Permittivity of a dielectric with hierarchical pores: a worked problem

Problem

A model of porous methylsilsesquioxane consists of a solid skeleton with an assumed relative permittivity k_m = 2.7 and empty pores of relative permittivity 1. The pores occupy the volume fraction p = 0.5. All results below belong to this model, which rests on three premises.

1. The skeleton is a linear, isotropic, lossless dielectric without free charge, and the fields obey electrostatics.

2. The pores are added in generations. Each generation replaces a small volume fraction δ of the existing material with spherical voids, placed at random and far apart, so that the material stays connected around them. The limit δ → 0 is taken at fixed final porosity.

3. The voids of each generation are much larger than those before, so they see the existing material as a uniform medium. The largest voids are much smaller than the region that the dielectric fills.

The dielectric fills a gap s = 100 nm between two metal lines of height H = 200 nm and length L = 100 µm. Treat the facing sidewalls as a parallel-plate capacitor with a uniform field, charged through an assumed lumped resistance R = 200 Ω.

(a) Derive the relation between p and the effective relative permittivity k_eff.
(b) Evaluate k_eff.
(c) Find the capacitance and the RC time constant with the dense and with the porous dielectric.
(d) Find the porosity that gives k_eff = 1.5.

Solution

(a) We first find the field in one void, then the effect of one generation, and finally sum over the generations.

Place a void of radius a in a medium of relative permittivity k, with a uniform field E₀ far away. Let r be the distance from the centre of the void and θ the angle from the field direction. The potentials

V_in = −E_in r cos θ,
V_out = −E₀ r cos θ + (B/r²) cos θ

satisfy Laplace's equation. At r = a, continuity of the potential gives E_in = E₀ − B/a³, and continuity of the normal displacement gives E_in = k(E₀ + 2B/a³). Eliminating B leaves the uniform field inside the void:

E_in = 3kE₀/(1 + 2k).   (1)

Now add one generation. The new permittivity k + dk is defined by ⟨D⟩ = ε₀(k + dk)⟨E⟩, where the brackets denote volume averages and ε₀ is the vacuum permittivity. Since D = ε₀kE in the host and D = ε₀E in the voids,

⟨D⟩ = ε₀k⟨E⟩ + ε₀(1 − k) δ E_in.

The last term already contains a factor δ, so to first order in δ we may use (1) with E₀ = ⟨E⟩. Hence

dk = 3k(1 − k) δ/(1 + 2k).   (2)

Let φ be the porosity reached so far. The randomly placed voids replace solid and older pores in proportion to their volumes. Only the solid part, a fraction 1 − φ, becomes new pore volume, so

dφ = (1 − φ) δ.   (3)

Eliminating δ between (2) and (3) and splitting into partial fractions gives

dφ/(1 − φ) = (1 + 2k) dk/[3k(1 − k)] = [1/(3k) − 1/(k − 1)] dk.

Integrate from the dense skeleton (φ = 0, k = k_m) to the final state (φ = p, k = k_eff):

−ln(1 − p) = (1/3) ln(k_eff/k_m) − ln[(k_eff − 1)/(k_m − 1)].

Changing the sign and exponentiating yields the differential effective-medium law, valid under premises 1 to 3:

1 − p = [(k_eff − 1)/(k_m − 1)] (k_m/k_eff)^(1/3).   (4)

The right side is 0 at k_eff = 1 and 1 at k_eff = k_m. Between these values its logarithmic derivative, 1/(k_eff − 1) − 1/(3k_eff), is positive. Each porosity between 0 and 1 therefore corresponds to a single k_eff in this interval.

(b) With y = k_eff^(1/3), equation (4) becomes the cubic

y³ − by − 1 = 0, where b = (1 − p)(k_m − 1)/k_m^(1/3) = 0.6104.

Here b³/27 < 1/4, so the cubic has one real root, given by Cardano's formula:

y = (1/2 + w)^(1/3) + (1/2 − w)^(1/3), where w = √(1/4 − b³/27) = 0.49150.

Thus y = 1.2012 and

k_eff = y³ = 1.733.

(c) With ε₀ = 8.854 × 10⁻¹² F/m, the empty gap has the capacitance

C₀ = ε₀HL/s = ε₀ × (200 nm × 100 µm)/(100 nm) = 1.771 fF.

Filling the gap multiplies C₀ by the relative permittivity.

Dense: C = k_m C₀ = 4.78 fF, and RC = 200 Ω × 4.78 fF = 0.956 ps.

Porous: C = k_eff C₀ = 3.07 fF, and RC = 200 Ω × 3.07 fF = 0.614 ps.

At fixed geometry and resistance, both quantities fall by the fraction 1 − k_eff/k_m, which is 35.8 %.

(d) Equation (4) gives the porosity directly. For k_eff = 1.5,

p = 1 − [(1.5 − 1)/(2.7 − 1)] × (2.7/1.5)^(1/3) = 0.642.

Lowering the permittivity from 1.733 to 1.5 thus requires the solid fraction to fall from 50.0 % to 35.8 % of the volume.

The plot below shows k_eff from equation (4) against the porosity for k_m = 2.7: it falls from k_m to 1, passing through 1.733 at p = 0.5 and reaching the target 1.5 at p = 0.642. The straight line is a single step of equation (2) with k = k_m and δ = p, which agrees with the full law only at small porosity. The full curve flattens as p grows, so each further increase in porosity lowers the permittivity less.

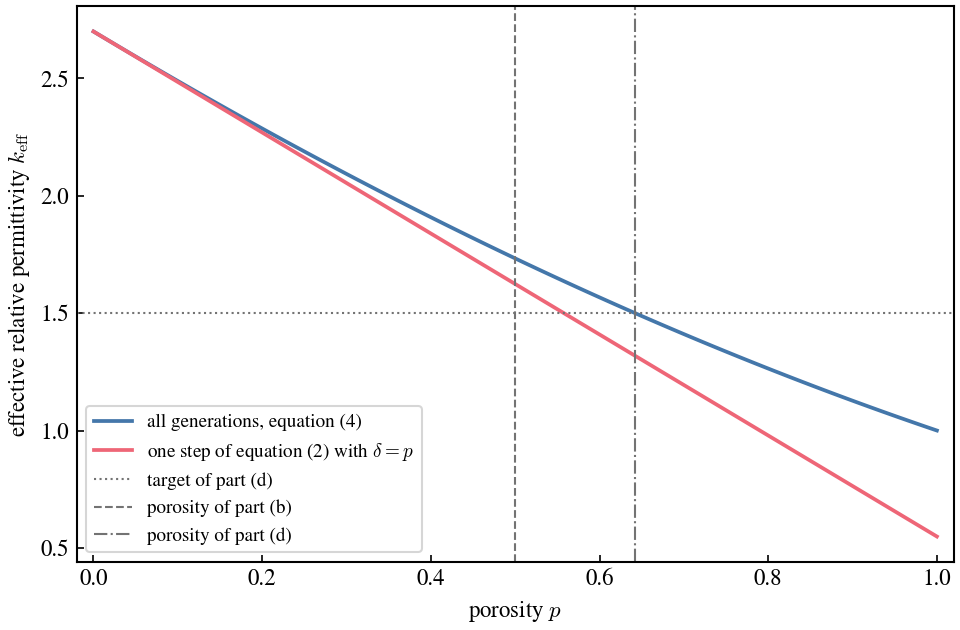

